# The apparent activation energy of a silicon etch as a site average

A silicon surface of projected area $A$ dissolves one atom at a time in an etchant of fixed composition, without redeposition. Its atoms are sorted into types $i$ by their surroundings. During steady etching at temperature $T$ there are on average $N_i>0$ atoms of type $i$, and each is removed at the rate

$$k_i=\nu_i e^{-\beta E_i},\qquad \beta=\frac{1}{k_BT}. \tag{1}$$

The barriers $E_i$, the prefactors $\nu_i$ and the volume per atom $\Omega$ are taken as independent of temperature. The etchant concentration is absorbed in the $\nu_i$. The apparent activation energy is the local Arrhenius slope of the etch rate $R$, the depth removed per unit time:

$$E_a=-\frac{d\ln R}{d\beta}. \tag{2}$$

The derivative compares steady states: the surface is allowed to settle at each temperature.

## Problem 1. The site average

Express $E_a$ through the barriers, the shares of removed atoms and the temperature dependence of the populations.

**Solution.** Type $i$ loses $N_ik_i$ atoms per unit time, and each lost atom lowers the mean surface height by $\Omega/A$. The etch rate and the share $w_i$ of the removed atoms that come from type $i$ are therefore

$$R=\frac{\Omega}{A}\sum_i N_ik_i,\qquad w_i=\frac{N_ik_i}{\sum_j N_jk_j},\qquad \sum_i w_i=1. \tag{3}$$

Define the population term

$$D_i=-\frac{d\ln N_i}{d\beta}=k_BT^2\,\frac{d\ln N_i}{dT}. \tag{4}$$

It is an energy, positive for a population that grows on heating. The product rule gives $d(N_ik_i)/d\beta=-(E_i+D_i)N_ik_i$. Summing over $i$ and dividing by $-\sum_jN_jk_j$ yields

$$\boxed{E_a=\sum_i w_i\,(E_i+D_i).} \tag{5}$$

Each type enters with its share of the removal, and it contributes its barrier plus its population term.

## Problem 2. Fixed populations and fixed shares

Find $dw_i/d\beta$. Then evaluate $E_a$ (a) when the populations are independent of temperature, and (b) when the shares and the total number of sites $N=\sum_iN_i$ are independent of temperature.

**Solution.** The logarithmic derivative of $w_i$ in Eq. (3) is that of its numerator minus that of its denominator, so

$$\frac{dw_i}{d\beta}=-w_i\,(E_i+D_i-E_a). \tag{6}$$

A type gains share on heating when its $E_i+D_i$ exceeds $E_a$.

(a) All $D_i$ vanish, and $E_a=\sum_iw_iE_i$ lies between the smallest and the largest barrier. Equation (6) gives

$$\frac{dE_a}{d\beta}=-\Big[\sum_iw_iE_i^2-\Big(\sum_iw_iE_i\Big)^2\Big]\le 0. \tag{7}$$

The bracket is the variance of the barriers among the removed atoms. Unless all barriers are equal, $E_a$ rises with temperature.

(b) Introduce the site fractions $\theta_i=N_i/N$. For constant $N$ we have $d\theta_i/d\beta=-\theta_iD_i$, and differentiating $\sum_i\theta_i=1$ gives

$$\sum_i\theta_iD_i=0. \tag{8}$$

With constant shares, Eq. (6) requires $E_i+D_i=E_a$ for every type. Averaging this relation with the weights $\theta_i$ and using Eq. (8) gives

$$E_a=\sum_i\theta_iE_i. \tag{9}$$

In this case the population terms turn the average over removed atoms into an average over the atoms present on the surface.

## Problem 3. A constraint from the diamond lattice

From here on let $i=1,2,3$ be the number of silicon neighbours of a surface atom in the fourfold-coordinated diamond lattice. Its other $4-i$ bonds end in terminations such as H or OH. Suppose that atoms leave from these three types and that no Si–Si bonds form. What does a steady state imply for the shares?

**Solution.** A departing atom of type $i$ takes $4-i$ terminations away and leaves $i$ new ones on its former neighbours. The number of terminations changes by $2i-4$. In a steady state the mean change per removal is zero, so $\sum_iw_i(2i-4)=0$, or

$$w_1=w_3. \tag{10}$$

Thus $N_1k_1=N_3k_3$ at each temperature, and the logarithmic derivative gives

$$E_1+D_1=E_3+D_3. \tag{11}$$

If $E_1\ne E_3$, then $D_1$ and $D_3$ cannot both vanish. A steadily etching surface with these three types therefore cannot be described by the fixed populations of Problem 2(a).

## Problem 4. Populations on a model (100) surface

Along [100], each atom of the diamond lattice has two neighbours in the layer below and two in the layer above. An atom that has lost both upper neighbours is of type 2, and one that retains one of them is of type 3. Removing a type-3 atom deprives its upper neighbour of a back bond.

Represent this geometry by a mean-field model with a fixed number $N$ of sites, one per atom of a (100) layer, and the following rules.

- Removal of a type-2 atom leaves a type-3 site with probability $p$, and otherwise a type-2 site.
- Each type-2 removal also converts a neighbouring type-3 site to type 2 with probability $q\theta_3$. This step is called undercutting.
- Removal of a type-3 atom leaves a type-1 site, and removal of a type-1 atom leaves a type-2 site.

The constants satisfy $0<p\le1$ and $0\le q\le1$ and are independent of temperature. Find the steady fractions, the shares and the etch rate.

**Solution.** The rules give

$$\frac{d\theta_1}{dt}=k_3\theta_3-k_1\theta_1,\qquad \frac{d\theta_3}{dt}=(p-q\theta_3)\,k_2\theta_2-k_3\theta_3,$$

with $\theta_2=1-\theta_1-\theta_3$. Writing $u=p-q\theta_3$, the steady state obeys

$$k_1\theta_1=k_3\theta_3=u\,k_2\theta_2, \tag{12}$$

which satisfies the lattice constraint (10). With $r=k_3/k_2$ and $s=1+k_3/k_1$,

$$\theta_1=(s-1)\theta_3,\qquad \theta_2=1-s\theta_3,\qquad (p-q\theta_3)(1-s\theta_3)=r\theta_3. \tag{13}$$

Positive populations require both factors on the left of the last equation to be positive. As $\theta_3$ grows from zero, their product falls from $p$ to zero while the right side rises from zero. There is thus one admissible solution, the smaller root:

$$\theta_3=\frac{2p}{b+\sqrt{b^2-4pqs}},\qquad b=q+ps+r. \tag{14}$$

By Eq. (12) the removal rates of types 1, 2 and 3 stand in the ratio $u:1:u$. With the layer spacing $\ell=\Omega N/A$,

$$w_1=w_3=\frac{u}{1+2u},\qquad w_2=\frac{1}{1+2u},\qquad R=\ell\,k_2\theta_2\,(1+2u). \tag{15}$$

## Problem 5. Population terms of the model

Find the three $D_i$ and $E_a$. Examine the case $q=0$, and the limit $\beta\to\infty$ for $E_1<E_2<E_3$.

**Solution.** Since $d\theta_3/d\beta=-\theta_3D_3$, we have $-d\ln u/d\beta=-q\theta_3D_3/u$. Apply $-d\ln(\cdot)/d\beta$ to Eq. (12) and set $m=1+q\theta_3/u=p/u$. The result is

$$D_1=E_3-E_1+D_3,\qquad D_2=E_3-E_2+mD_3. \tag{16}$$

Inserting these in Eq. (8) gives

$$D_3=-\frac{\theta_1(E_3-E_1)+\theta_2(E_3-E_2)}{\theta_1+m\theta_2+\theta_3}. \tag{17}$$

If type 3 has the highest barrier, $D_3$ is negative, and heating depletes that type. By Eq. (16), $E_i+D_i$ equals $E_3+D_3$ for types 1 and 3, and $E_3+mD_3$ for type 2. Equation (5) becomes

$$E_a=E_3+\frac{m+2u}{1+2u}\,D_3. \tag{18}$$

Without undercutting, $q=0$, we have $u=p$ and $m=1$. The shares are then constant, and Eq. (18) reduces to Eq. (9).

As $\beta\to\infty$, $r\to0$ and $s\to1$, with $\theta_1/r\to0$. Equation (13) shows that $\theta_3$ tends to the smaller of $p/q$ and 1. There are three cases.

- For $q>p$, $\theta_2$ stays finite while $u\to0$ and $m\to\infty$. Then $mD_3\to-(E_3-E_2)$ and $E_a\to E_2$.
- For $q<p$, $\theta_2\to0$ while $m$ stays finite. Then $D_3\to0$ and $E_a\to E_3$.
- For $q=p$, $u=p(\theta_1+\theta_2)$, and Eq. (12) gives $\theta_2\simeq\sqrt{r/p}$. Then $m\theta_2\to1$, $mD_3\to-(E_3-E_2)/2$ and $E_a\to(E_2+E_3)/2$.

In the last case $w_2\to1$, and yet $E_a$ does not tend to $E_2$. The difference is the population term $D_2$ of the type that carries the removal.

## Problem 6. Si(100) in 30 wt% KOH

Apply the model to Si(100) in 30 wt% KOH between 50 and 90 °C. All of the following parameters are assumed, so the results are those of the model:

- layer spacing $\ell$ = 0.14 nm, and probabilities $p$ = 0.5 and $q$ = 0.6;
- barriers $E_1$, $E_2$, $E_3$ of 0.4, 0.5 and 0.8 eV;
- removal rates $k_1$, $k_2$, $k_3$ of 3000, 300 and 10 s⁻¹ at 70 °C.

(a) Resolve $E_a$ by site type at 70 °C. (b) Follow $R$ and $E_a$ across the range, and find the slope of the Arrhenius line through its end points. (c) Find how $E_a$ at 70 °C changes when $q$ is set to 0 or to 1.

**Solution.** (a) The rates give $r$ = 0.0333 and $s$ = 1.0033. Equation (14) then yields $\theta_3$ = 0.7016, so that $u$ = 0.0790 and $m$ = 6.33. Equations (13) and (15)–(17) give the remaining entries.

| Type $i$ | $\theta_i$ | $w_i$ | $E_i$ (eV) | $D_i$ (eV) | $w_i(E_i+D_i)$ (eV) |
|---|---|---|---|---|---|
| 1 | 0.0023 | 0.068 | 0.400 | 0.365 | 0.052 |
| 2 | 0.2960 | 0.864 | 0.500 | 0.080 | 0.501 |
| 3 | 0.7016 | 0.068 | 0.800 | -0.035 | 0.052 |

The last column sums to $E_a$ = 0.605 eV. Type 3 occupies more than half of the sites, but type 2 supplies more than four fifths of the removed atoms. The largest contribution to $\sum_iw_iD_i$ is $w_2D_2$ = 0.069 eV: heating raises the number of type-2 sites as well as the rate at which each is removed.

(b) With $\beta_0$ the value of $\beta$ at 70 °C, Eq. (1) reads $k_i(\beta)=k_i(\beta_0)\,e^{-(\beta-\beta_0)E_i}$. Repeating the calculation at the ends of the range gives the following values.

| Temperature (°C) | $\theta_2$ | $w_2$ | $R$ (nm/s) | $\sum_iw_iE_i$ (eV) | $\sum_iw_iD_i$ (eV) | $E_a$ (eV) |
|---|---|---|---|---|---|---|
| 50 | 0.253 | 0.905 | 4.12 | 0.509 | 0.080 | 0.589 |
| 70 | 0.296 | 0.864 | 14.4 | 0.514 | 0.091 | 0.605 |
| 90 | 0.345 | 0.820 | 44.9 | 0.518 | 0.097 | 0.615 |

The local slope increases from row to row, so the Arrhenius plot is curved. Integrating Eq. (2) between the hot end (h) and the cold end (c) shows that the line through the end points has the mean slope

$$\bar E_a=\frac{\ln(R_h/R_c)}{\beta_c-\beta_h}=\frac{1}{\beta_c-\beta_h}\int_{\beta_h}^{\beta_c}\sum_iw_i(E_i+D_i)\,d\beta. \tag{19}$$

The etch rate rises by a factor of 10.9 across the range, which gives $\bar E_a$ = 0.603 eV. If the populations were held at their values for 70 °C, Eq. (3) would give a factor of 7.63.

(c) At 70 °C, Eq. (18) gives $E_a$ = 0.780 eV for $q=0$ and 0.529 eV for $q=1$, against 0.605 eV for $q$ = 0.6. The three barriers and the three removal rates per site are the same in all these cases. The apparent activation energies differ because undercutting changes the shares $w_i$ and the population terms $D_i$ in Eq. (5).

Which of the two changes matters more? The plot shows $E_a$ and the mean barrier of the removed atoms, $\sum_iw_iE_i$, against $q$ at 70 °C, with $p$ = 0.5 and the barriers and removal rates held fixed. The mean barrier only moves from 0.550 to 0.506 eV, so most of the fall of $E_a$ from near $E_3$ towards $E_2$, which is steepest around $q=p$, comes from the shrinking gap between the curves, the population contribution $\sum_iw_iD_i$.

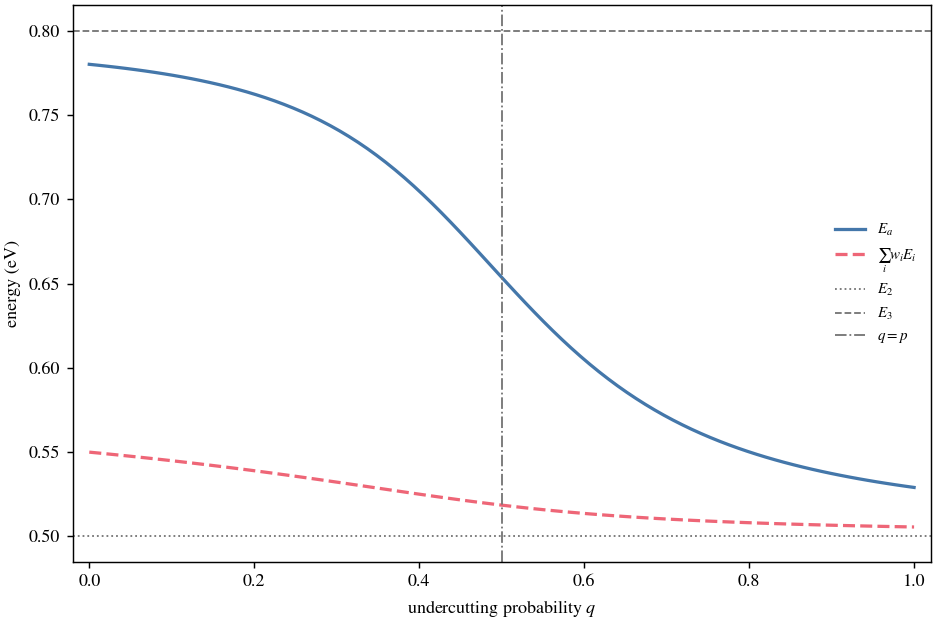

